# Apparent activation energy from a line of equal composition

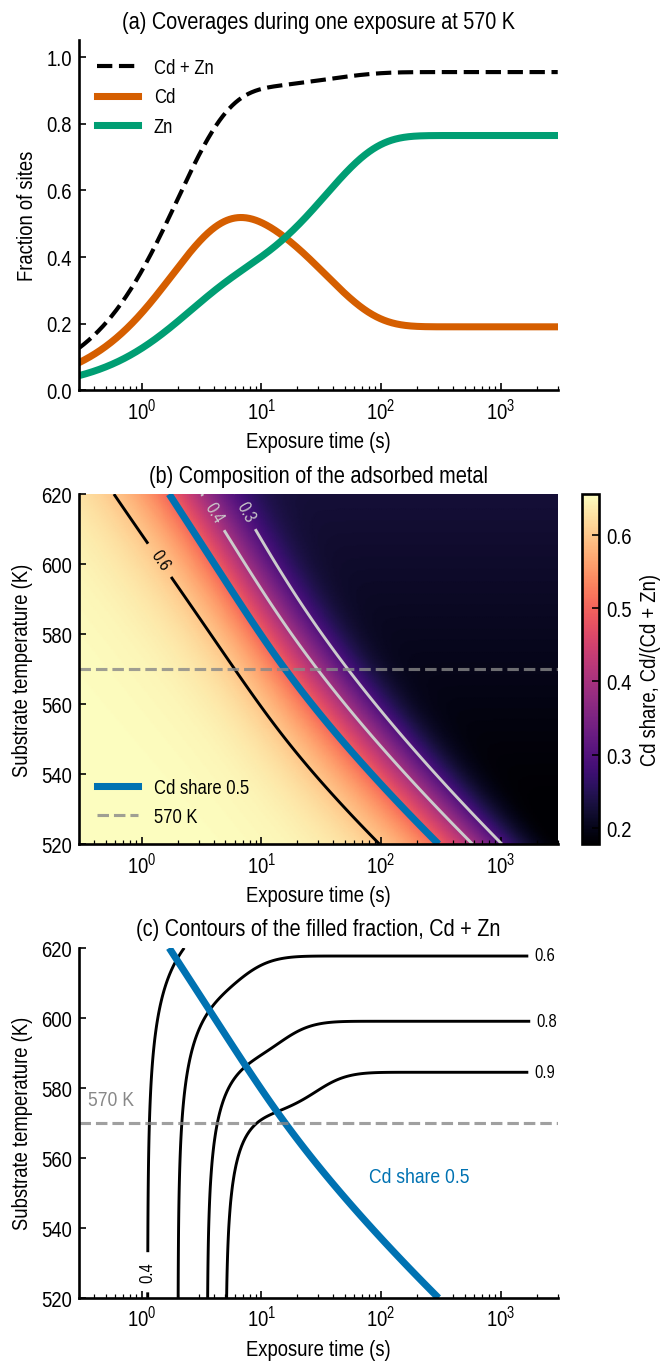

Cadmium and zinc beams strike an initially empty, tellurium-terminated CdTe(001) surface. How strongly does the exposure needed for an equal mixture depend on temperature? The blue line in panel (b) holds the answer as an apparent activation energy, $E_{\rm app}$.

The method compares times at the same composition. If heating sped up every step by one Boltzmann factor, the surface would run through the same history on a shorter clock. Two times $t_1,t_2$ at temperatures $T_1<T_2$ would then give

$$E_{\rm app}=k_B\,\frac{\ln(t_1/t_2)}{1/T_1-1/T_2},$$

with no need to know the attempt rate.

**Readings.** The blue line lies at about 300 s at 520 K, 16 s at 570 K and 1.7 s at 620 K. I allow 10% on each time, so each logarithm of a ratio carries an error of about 0.14.

| Window | $\ln(t_1/t_2)$ | $E_{\rm app}$ (eV) |
|---|---:|---:|
| 520–570 K | 2.93 | 1.50 ± 0.07 |
| 570–620 K | 2.24 | 1.37 ± 0.09 |

The model behind the map uses assumed desorption energies of 1.6 eV for Cd and 1.7 eV for Zn. The cool window comes close to the Cd value; the hot window falls clearly below both.

**What the temperature window does.** Follow the blue line upward in panel (c) and note which black contours it crosses. In the cool window the surface is nearly full by the time the mixture is equal. Most of the wait is for Cd to desorb and Zn to take over its sites, which is a thermally activated process. Towards 620 K, the line reaches equal composition on a far emptier surface. Sites are still being filled from the beams, which keep supplying Cd-rich metal. In this model every atom that meets an empty site sticks, at a rate independent of substrate temperature. That part of the clock does not speed up on heating, so it pulls $E_{\rm app}$ down.

**What the target composition does.** Repeat the cool-window estimate with the black 0.6 line in panel (b). Its two times give roughly 1.4 eV. This target is reached earlier, so filling takes a larger share of the wait at 570 K. The result is therefore a property of the chosen target and window as well as of the bonds.

**Using the number.** With $E_{\rm app}\approx1.5$ eV, a substrate at 565 K instead of 570 K needs

$$\exp\!\left[\frac{1.5\ \text{eV}}{k_B}\left(\frac1{565\ \text{K}}-\frac1{570\ \text{K}}\right)\right]\approx1.3$$

times the exposure to reach the same equal mixture. The reading error of 0.07 eV changes this factor by only about 0.02. The assumed desorption energies matter more for a real reactor, as do interactions between the adsorbed atoms, which the model omits.